# Two resistive plates, fed from opposite ends: limits and scaling

**The statement.** A capacitor has overlap length $L$, width $W$ and total capacitance $C$. Its plates have end-to-end resistances $R_1$ (top) and $R_2$ (bottom), with $R=R_1+R_2$. Current $I$ enters the top plate at one end and leaves the bottom plate at the other. With time dependence $e^{+j\omega t}$ and $g^2=j\omega RC$, the impedance is

$$Z=\frac{R_1R_2}{R}+\frac{(R_1^2+R_2^2)\cosh g+2R_1R_2}{R\,g\sinh g}.$$

The series resistance $R_s=\operatorname{Re}Z$ tends to $R/3$ at low frequency and to $R_1R_2/R$ at high frequency.

The premises are uniform, purely resistive plates, a lossless dielectric, and currents that vary along the length alone. Inductance, leads and substrate currents are left out.

## Comments on the derivation

**Where the constant term comes from.** Let $s=x/L$ run from the top contact ($s=0$) to the bottom contact ($s=1$), and let $i(s)$ be the top-plate current. Nothing leaves the structure between its contacts, so the bottom plate carries $I-i$ in the same direction. The voltage $v$ across the dielectric obeys

$$\frac{dv}{ds}=-R_1i+R_2(I-i),\qquad \frac{di}{ds}=-j\omega C\,v .$$

Eliminating $v$ gives $i''=g^2(i-IR_2/R)$. The source term $IR_2/R$ is the current the top plate would carry if the two plates were resistors in parallel. With $i(0)=I$ and $i(1)=0$,

$$\frac{i}{I}=\frac{R_2}{R}+\frac{R_1\sinh g(1-s)-R_2\sinh gs}{R\sinh g}.$$

**Which voltage to divide by $I$.** The terminals sit at different ends, so $v(0)$ alone is not the terminal voltage. Follow the top plate to $s=1$ and then cross the dielectric:

$$ZI=R_1\int_0^1 i\,ds+v(1),\qquad v(1)=-\frac{R}{g^2}\,i'(1).$$

The two parts are

$$\int_0^1\frac{i}{I}\,ds=\frac{R_2}{R}+\frac{(R_1-R_2)(\cosh g-1)}{Rg\sinh g},\qquad \frac{v(1)}{I}=\frac{R_1+R_2\cosh g}{g\sinh g}.$$

Over the common denominator $Rg\sinh g$, the terms in $\cosh g$ add to $R_1^2+R_2^2$ and the rest to $2R_1R_2$, which is the stated result.

**Both limits from dissipated power.** Since the dielectric is lossless, $R_s$ is the plate dissipation divided by $|I|^2/2$ for peak phasors. With $y=i/I$, completing the square gives

$$R_s=\int_0^1\left[R_1|y|^2+R_2|1-y|^2\right]ds=\frac{R_1R_2}{R}+R\int_0^1\left|y-\frac{R_2}{R}\right|^2ds .$$

At low frequency the displacement current is uniform, so $y=1-s$ and the first integral is $(R_1+R_2)/3$. The second form shows that $R_1R_2/R$ is a lower bound, approached when the current divides as in parallel resistors over nearly the whole length.

## Comments on dimensions

**Four quantities, two numbers.** The inputs $R_1,R_2,C,\omega$ involve two independent dimensions, resistance and time. Hence $Z/R$ depends on two dimensionless groups, which can be taken as

$$\Omega=\omega RC,\qquad p=\frac{R_1R_2}{R^2},\qquad 0<p\le\tfrac14 .$$

One number $p$ suffices to describe the ratio because exchanging $R_1$ and $R_2$ leaves $Z$ unchanged. Using $R_1^2+R_2^2=R^2(1-2p)$,

$$\frac ZR=\frac{\coth g}{g}+p\left[1-\frac{\tanh(g/2)}{g/2}\right],\qquad g=\sqrt{j\Omega}.$$

**What the first term means.** If both terminals are at $s=0$, the plate currents are opposite and $i/I=\sinh g(1-s)/\sinh g$. Then $Z=v(0)/I=R\coth g/g$. The second term, $p$ times the bracket, is therefore the change in $Z/R$ caused by moving one terminal to the far end. With $u=\sqrt{\Omega/2}$, the real part is

$$\frac{R_s}{R}=\frac{\sinh2u-\sin2u}{2u(\cosh2u-\cos2u)}+p\left[1-\frac{\sinh u+\sin u}{u(\cosh u+\cos u)}\right].$$

The bracket is positive for $u>0$, because

$$u\cosh u-\sinh u+u\cos u-\sin u=\sum_{n=0}^{\infty}\left[1+(-1)^n\right]\frac{2n\,u^{2n+1}}{(2n+1)!}>0 .$$

Both feeds share the low-frequency value $R/3$, but at any nonzero frequency the opposite-end feed has the larger series resistance.

**Geometry enters through a length.** Let $\rho_1,\rho_2$ be sheet resistances and $c_A$ the capacitance per area, so that $R_k=\rho_kL/W$ and $C=c_ALW$. Then

$$\Omega=\omega(\rho_1+\rho_2)c_AL^2=\frac{2L^2}{\delta^2},\qquad \delta=\sqrt{\frac{2}{\omega(\rho_1+\rho_2)c_A}} .$$

The width cancels from $\Omega$ and $p$. It scales $Z$ as $1/W$ and cannot move a crossover.

## Comments on the frequency regimes

**Why the resistance falls steadily.** The Mittag-Leffler expansions of $\coth g/g$ and $1/(g\sinh g)$ give

$$\frac ZR=p+\frac1{j\Omega}+2\sum_{n=1}^{\infty}\frac{w_n}{n^2\pi^2+j\Omega},\qquad w_n=1-2p+2p(-1)^n .$$

Even terms have $w_n=1$. Odd terms have $w_n=1-4p=(R_1-R_2)^2/R^2\ge0$. Each term's real part decreases with $\Omega$, so $R_s$ falls monotonically from $R/3$ to $pR$.

The sum is also a circuit: the resistor $R_1R_2/R$, the capacitor $C$, and parallel cells with resistance $2Rw_n/(n^2\pi^2)$ and capacitance $C/(2w_n)$, all in series. Cells with $w_n=0$ are short circuits.

**Small $\Omega$: the leading corrections.** Expanding the pole terms in $\Omega$ gives

$$\frac{R_s}{R}=\frac13-\left(\frac2{945}-\frac p{120}\right)\Omega^2+O(\Omega^4),$$

$$-\frac{\operatorname{Im}Z}{R}=\frac1\Omega+\frac{4-15p}{180}\,\Omega+O(\Omega^3).$$

Both coefficients are positive for $p\le1/4$. The resistance has no correction linear in $\Omega$, since odd powers belong to the reactance. Apart from the capacitor term $1/(j\Omega)$, the series converges for $\Omega<\pi^2$ if $R_1\ne R_2$. For equal plates the odd poles vanish and the radius becomes $4\pi^2$.

**Large $\Omega$: two end zones.** Without approximation,

$$\frac ZR=p+\frac{1-2p}{g}+\frac{4p\,e^{-g}+2(1-2p)e^{-2g}}{g(1-e^{-2g})}.$$

The last fraction is exponentially small for $u\gg1$. Since $1/g=(1-j)/\sqrt{2\Omega}$,

$$\frac{R_s}{R}\simeq p+\frac{1-2p}{\sqrt{2\Omega}},\qquad
R_s\simeq\frac{\rho_1\rho_2}{\rho_1+\rho_2}\frac LW+\frac{\rho_1^2+\rho_2^2}{\rho_1+\rho_2}\frac{\delta}{2W}.$$

The first term grows with length. The second belongs to the ends: near $s=0$ the departure from parallel division is $(R_1/R)e^{-gs}$, and near $s=1$ it is $-(R_2/R)e^{-g(1-s)}$. Inserted into the power integral, they give the terms in $\rho_1^2$ and $\rho_2^2$ separately.

## Comments on the plate ratio

**One very conductive plate.** Hold $R_2$, $C$ and $\omega$ fixed and let $R_1\to0$. With $g_2^2=j\omega R_2C$, differentiating $Z$, including the $R_1$ inside $g$, gives

$$Z=R_2\frac{\coth g_2}{g_2}+R_1K(g_2)+O(R_1^2),$$

$$K(g)=1-\frac{2\tanh(g/2)}g+\frac{\coth g}{2g}-\frac1{2\sinh^2g}=\int_0^1\left(1-\frac{\sinh gs}{\sinh g}\right)^2ds .$$

The factor $K$ rises from $1/3$ at low frequency to 1 at high frequency, where $K\simeq1-3/(2g)$ up to exponentially small terms. At high frequency nearly all the current stays in the conductive plate until it approaches the far end, so the full $R_1$ counts. The opposite regime, $R_1\gg R_2$, follows by exchanging the labels.

**Equal plates.** At $p=1/4$ the impedance reduces to

$$\frac ZR=\frac14+\frac14\,\frac{\coth(g/2)}{g/2}.$$

This is a constant plus one quarter of the same-end function at half the argument. The leading resistance correction is therefore 64 times weaker than for $p\to0$ at equal $\Omega$.

## Comments on the crossovers

**The edge of the low-frequency plateau.** Setting the two-term high-frequency form equal to $1/3$ defines

$$\Omega_c=\frac92\left(\frac{1-2p}{1-3p}\right)^2,\qquad L_c=\frac{3\delta}{2}\,\frac{1-2p}{1-3p}.$$

Thus $\Omega_c$ runs from $9/2$ for very unequal plates to 18 for equal ones.

**The edge of the high-frequency plateau.** The end-zone term equals the parallel resistance at

$$\Omega_p=\frac12\left(\frac{1-2p}{p}\right)^2,\qquad L_p=\delta\,\frac{1-2p}{2p}.$$

Because $\Omega_p/\Omega_c=[(1-3p)/(3p)]^2$, these points are in the order $\Omega_c<\Omega_p$ when $p<1/6$. For $R_1<R_2$ this means $R_1/R_2<2-\sqrt3$. A wide intermediate regime needs $R_1\ll R_2$, and then $\Omega_p\simeq(R_2/R_1)^2/2$.

How unequal must the plates be before an intermediate regime becomes visible? The full $R_s/R$ is plotted against $\Omega$, with the plate ratio held fixed along each curve, from equal plates to the limit $R_1/R_2\to0$. All curves leave the same plateau at 1/3; equal plates step down only to 1/4, whereas a smaller $R_1/R_2$ lets the curve follow the falling line of the limiting case further before it levels off at $p$.

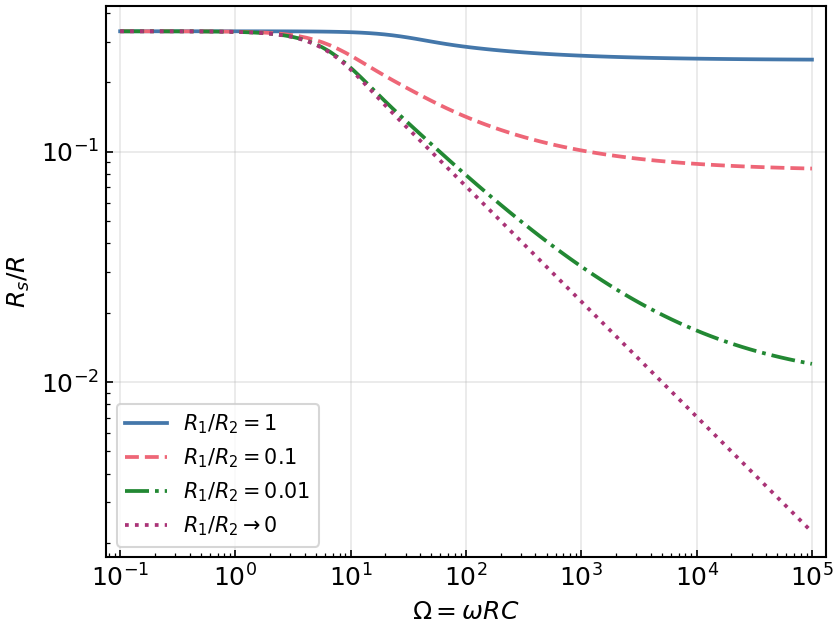

| Regime for $\rho_1\ll\rho_2$ | Leading $R_s$ | Frequency | Length |
|---|---|---|---|
| $\Omega\ll\Omega_c$ | $(\rho_1+\rho_2)L/(3W)$ | $\omega^0$ | $L^1$ |
| $\Omega_c\ll\Omega\ll\Omega_p$ | $\sqrt{\rho_2/(2\omega c_A)}/W$ | $\omega^{-1/2}$ | $L^0$ |
| $\Omega\gg\Omega_p$ | $\rho_1\rho_2L/[(\rho_1+\rho_2)W]$ | $\omega^0$ | $L^1$ |

For a dielectric of thickness $d$, $c_A\propto1/d$. The intermediate resistance then grows as $\sqrt d$, while both plateaus are independent of $d$.

**Quality factor.** Define $Q=-\operatorname{Im}Z/R_s$. Dividing the two low-frequency series gives

$$Q=\frac3\Omega\left[1+\left(\frac1{35}-\frac{13p}{120}\right)\Omega^2+O(\Omega^4)\right].$$

At large $\Omega$, up to exponentially small terms,

$$Q\simeq\frac1{1+\sqrt{\Omega/\Omega_p}} .$$

The leading low-frequency form is $Q\simeq3/[\omega(\rho_1+\rho_2)c_AL^2]$. Halving the length at constant area therefore raises $Q$ fourfold in this regime.

## Comments on a millimetre-wave example

**The model.** Take a nitride capacitor on GaAs with a thick gold top plate and a thin gold bottom plate, at 40 GHz. The overlap is 100 µm long and 50 µm wide, with a dielectric 100 nm thick. The relative permittivity is assumed to be 7. The sheet resistances are assumed to be 0.05 Ω per square for the top plate and 0.5 Ω per square for the bottom plate, independent of frequency. The results are those of this model.

With $c_A=\varepsilon_0\varepsilon_r/d$, the capacitance is 3.10 pF. The plate resistances are $R_1=$ 0.100 Ω and $R_2=$ 1 Ω, so $p=$ 0.0826 and $\Omega=$ 0.857. The full formula gives

- a series resistance of 0.3655 Ω, against $R/3=$ 0.3667 Ω;
- a parallel-plate-resistance limit $R_1R_2/R=$ 0.0909 Ω;
- a quality factor of 3.55.

The capacitor lies below $\Omega_c=$ 5.54, on the low-frequency side.

**Where this capacitor would cross over.** At the stated frequency $\delta=$ 153 µm. The plateau edges are at lengths $L_c=$ 254 µm and $L_p=$ 772 µm. The resistance ratio $R_s/R$ is halfway between its two limits at 503 µm.

At the original length, the first edge would instead be reached by raising the frequency to 259 GHz, or by thinning the dielectric to 15.5 nm, with the other model parameters held fixed.

**A length sweep.** At fixed frequency and width, $\Omega\propto L^2$ and $p$ is constant. The low form below keeps the $\Omega^2$ correction; the high form keeps the $1/\sqrt{\Omega}$ correction. A dash marks $\Omega>\pi^2$, outside the convergence range of the low-frequency series.

| $L$ (µm) | $\Omega$ | $R_s/R$, full | Low form | High form | $R_s$ (Ω) |
|---:|---:|---:|---:|---:|---:|
| 50 | 0.214 | 0.333 | 0.333 | 1.36 | 0.183 |
| 100 | 0.857 | 0.332 | 0.332 | 0.720 | 0.366 |
| 200 | 3.43 | 0.318 | 0.317 | 0.401 | 0.700 |
| 400 | 13.7 | 0.238 | – | 0.242 | 1.05 |
| 800 | 54.8 | 0.163 | – | 0.162 | 1.43 |
| 1600 | 219 | 0.122 | – | 0.122 | 2.16 |

The low form agrees with the full result within one percent in the first three rows, and the high form does so in the last two. The falling ratio $R_s/R$ does not imply a falling resistance in ohms, because $R$ itself grows in proportion to $L$.